Oxidant flux at the bottom corner of a silicon trench

Problem

A silicon trench is oxidized in steam at 1100 °C. At the instant considered, its floor and sidewall carry oxide of thickness t = 1000 nm, and both the silicon interface and the oxide surface turn through a sharp right angle. Take the two arms of this L-shaped layer as infinitely long and the problem as two-dimensional.

The oxide is a model with these assumed parameters:

Oxidant diffusivity: D = 1.0 × 10⁻⁹ cm²/s
Interface reaction coefficient: k = 2.0 × 10⁻⁴ cm/s
Oxidant concentration at the oxide surface: C* = 3.0 × 10¹⁹ cm⁻³
Oxidant molecules consumed per volume of oxide formed: N = 4.5 × 10²² cm⁻³

Take diffusion as steady, the oxide as at rest, and D and k as independent of position, stress and crystal orientation.

(a) For infinitely fast reaction, find how the flux into the silicon varies with distance r from a corner that faces an oxide wedge of angle w.
(b) Find where finite k cuts off this law.
(c) Calculate the flux and the oxide production rate at the trench corner and far from it.

Solution

Step 1. The boundary condition

The oxidant concentration C obeys ∇²C = 0. Let n be the normal pointing from the silicon into the oxide. The reaction consumes the arriving flux, J = D ∂C/∂n = kC, so at the interface

C = ℓ ∂C/∂n, with ℓ = D/k.   (1)

Here ℓ = (1.0 × 10⁻⁹ cm²/s)/(2.0 × 10⁻⁴ cm/s) = 50 nm.

Predict: what does (1) become as k → ∞, and which angular functions then fit the wedge?

Step 2. The corner exponent

It becomes C = 0 on both faces, θ = 0 and θ = w in polar coordinates. The bounded separated solutions are r^(mπ/w) sin(mπθ/w), with m = 1, 2, … The first has a positive coefficient a, because it is the projection of a positive C on a positive sine. It dominates as r → 0. With λ = π/w,

C = a r^λ sin(λθ),
J = (D/r) ∂C/∂θ at θ = 0, so J = Daλ r^(π/w − 1).   (2)

Predict: which right-angled corner is starved of oxidant, the convex or the concave one?

At a convex silicon corner the oxide spans w = 3π/2, and J diverges as r^(−1/3). At the concave trench bottom w = π/2, and J vanishes in proportion to r. This answers (a).

Step 3. The cutoff

Predict: can a finite k sustain the flux (2) with zero interface concentration?

It cannot, since the interface needs C = J/k. The ratio of this to the concentration a r^λ on the bisector is λℓ/r. Setting C = 0 is therefore consistent for r ≫ λℓ. For λ of order one, as at the two right-angled corners, the cutoff lies at r of order ℓ = D/k, and the power law holds for ℓ ≪ r ≪ t. At the convex corner, the maximum principle gives C ≤ C*, so the flux stays below kC*.

For the trench, let x run along the floor and y up the sidewall. The solution (2) is proportional to r² sin 2θ = 2xy. Before reading on, try to alter xy so that it satisfies (1).

Shifting both coordinates does it:

C = A(x + ℓ)(y + ℓ).

This is harmonic, with A a constant. On the floor, C = Aℓ(x + ℓ) = ℓ ∂C/∂y, and the sidewall follows by symmetry. On either face,

J = DA(r + ℓ).   (3)

The flux stays linear in r but ends at DAℓ instead of zero; the offset matters for r ≲ ℓ = 50 nm. This answers (b).

Step 4. The amplitude

Predict: how must A depend on C* and the layer thickness, by dimensions?

It must scale as C* divided by a thickness squared. To find the factor, put X = x + ℓ and Y = y + ℓ, and impose C = 0 on the displaced walls X = 0 and Y = 0. The layer now has width h = t + ℓ.

On Y = 0, Laplace's equation makes ∂²C/∂Y² vanish too, so C = bY + gY³ + …, where b and g depend on X. At the true floor, Y = ℓ, this gives C − ℓ ∂C/∂Y = −2gℓ³ + … The displacement thus satisfies (1) through order ℓ². We use it on the premise ℓ ≪ t; here ℓ/t = 0.050.

Map the strip ζ = ξ + iη, 0 < η < π, onto the layer z = X + iY by the Schwarz–Christoffel transformation

dz/dζ = (h/π) √coth(ζ/2), z(0) = 0,

with the root positive for real ζ > 0. Along each edge of the strip the derivative changes from real to imaginary at ξ = 0, which makes the right-angled turn. Far away its modulus tends to h/π, so both arms have width h. The harmonic function with the required boundary values is C = C*η/π.

Near ζ = 0, coth(ζ/2) ≈ 2/ζ, and integration gives z = (2h/π)√(2ζ), or ζ = π²z²/(8h²). Since Im z² = 2XY,

C = πC*XY/(4h²), so A = πC*/(4h²).

Far along the floor C = C*Y/h. Combining these results with (3),

J(∞) = DC*/h,   J(0) = πDC*ℓ/(4h²),   J(0)/J(∞) = πℓ/(4h).   (4)

Step 5. The model's numbers

With h = 1.05 × 10⁻⁴ cm,

J(∞) = (1.0 × 10⁻⁹ cm²/s)(3.0 × 10¹⁹ cm⁻³)/(1.05 × 10⁻⁴ cm) = 2.86 × 10¹⁴ cm⁻² s⁻¹,

J(0)/J(∞) = π(50 nm)/(4 × 1050 nm) = 0.0374,

J(0) = 1.07 × 10¹³ cm⁻² s⁻¹.

The oxide volume produced per unit interface area and time is J/N. It is 0.0635 nm/s far from the corner and 0.00237 nm/s at the corner, which is 3.74% of the flat-wall rate. This answers (c).

The distance r from the corner is varied in the figure, which shows the flux from the map of Step 4, evaluated on the displaced wall at X = r + ℓ, for t = 1000 nm and the model's D and C*. For k → ∞ the flux vanishes in proportion to r, whereas for the model's k it levels off below r ≈ ℓ = 50 nm at J(0) = 1.07 × 10¹³ cm⁻² s⁻¹. The corner law (3) follows the finite-k curve until r becomes comparable to t, where the flux saturates at J(∞).

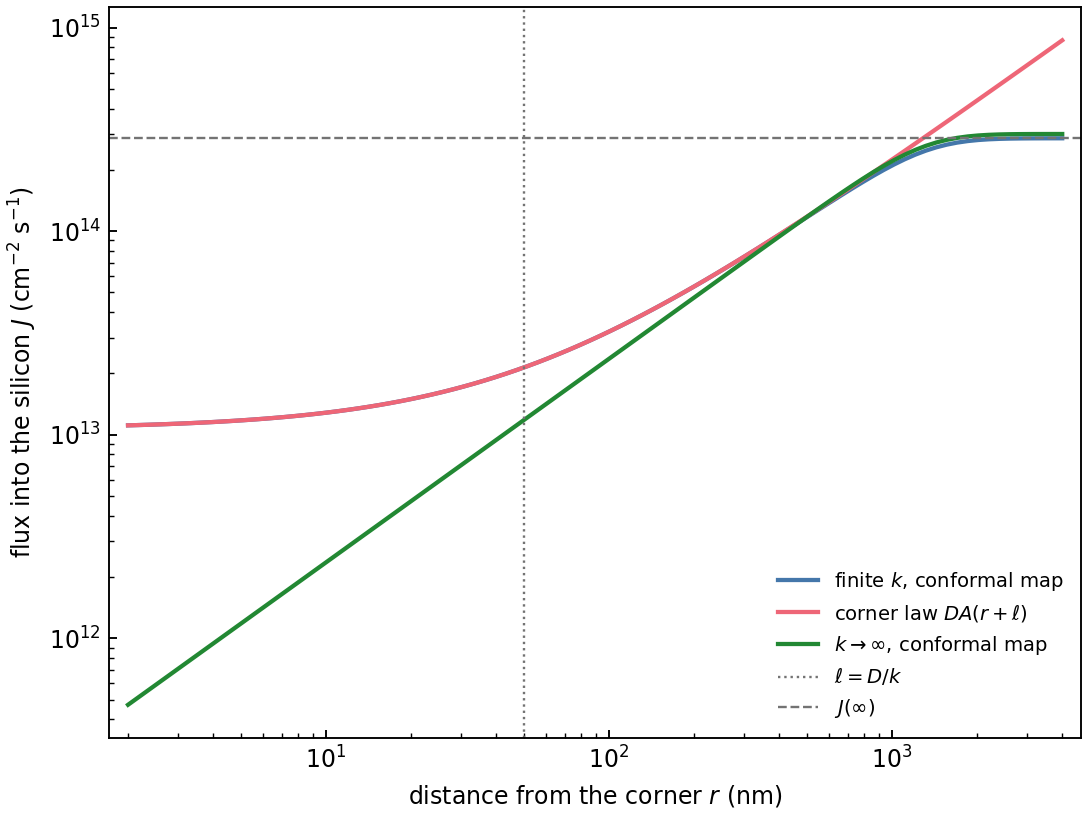

Predict once more: does doubling k speed up oxidation at the corner?

It slows it. Doubling k halves ℓ, so by (4) the flat-wall flux is multiplied by 1.02 and the corner flux by 0.525. As k → ∞, J(0) tends to zero, recovering the result of Step 2.